# One photon, two directions of travel

Photon A passes between two electrons, touching electron 1 at vertex $A_1$ and electron 2 at $A_2$. Electron 1 gains energy $\Delta_A$; electron 2 loses it. This is a model photon of one fixed energy $k$, in model energy units u. The delays are in imaginary time, where costly intermediate states fade exponentially.

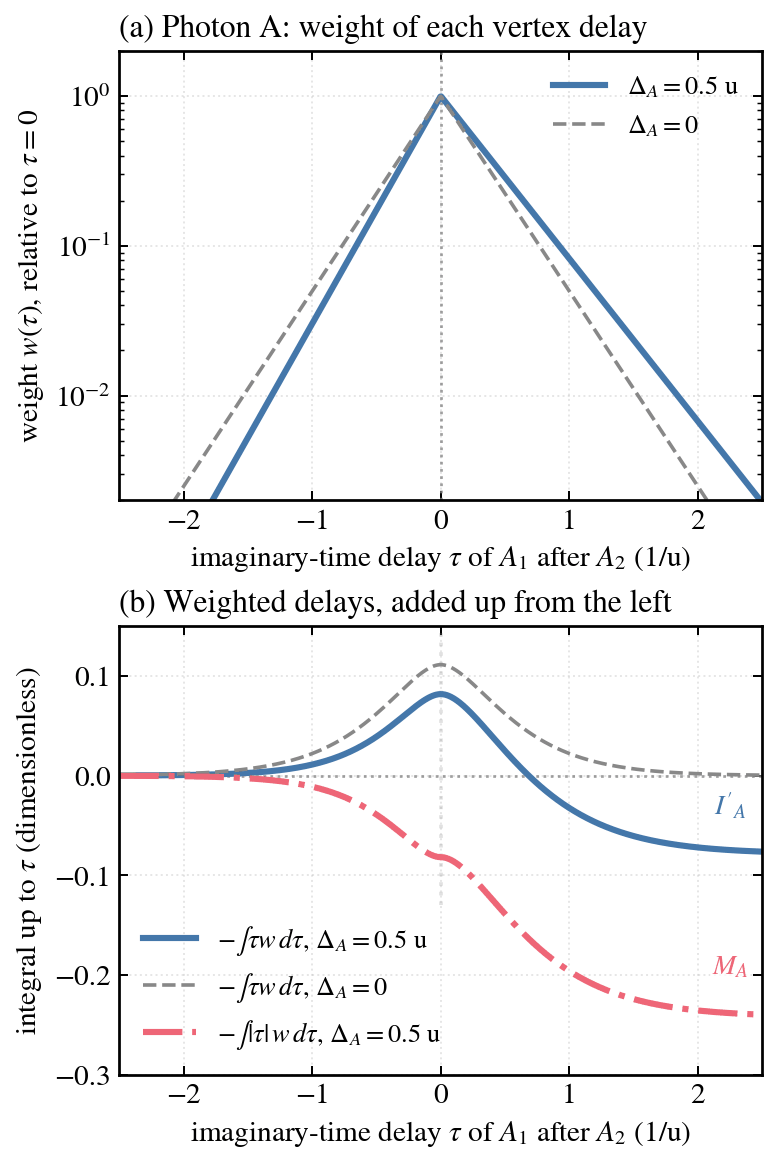

**(a), left blue slope: electron 1 emits.** During the flight, the photon and electron 1's gain must both be paid for: the decay rate is $k+\Delta_A$.

**(a), right blue slope: electron 2 emits.** It has already given up $\Delta_A$, so the rate is only $k-\Delta_A$. The line reaches the floor, $w=0.002$, near $\tau=2.5$, giving $\ln 500/2.5\approx2.5$ u. Repeat this on the left; half the sum of the two rates is $k$.

**(b), blue summit: the direction changes.** Each direction contributes 1/rate² in size. Your two rates differ by a factor of about 1.4, so the descent is about twice the climb. The end value $I'_A$ is the exchange interaction's slope with respect to $\Delta_A$.

**(b), right of zero: blue and pink fall in parallel.** Both count late delays alike. Their constant separation is twice the blue summit's height: early delays enter $I'_A$ and $M_A$ with opposite signs.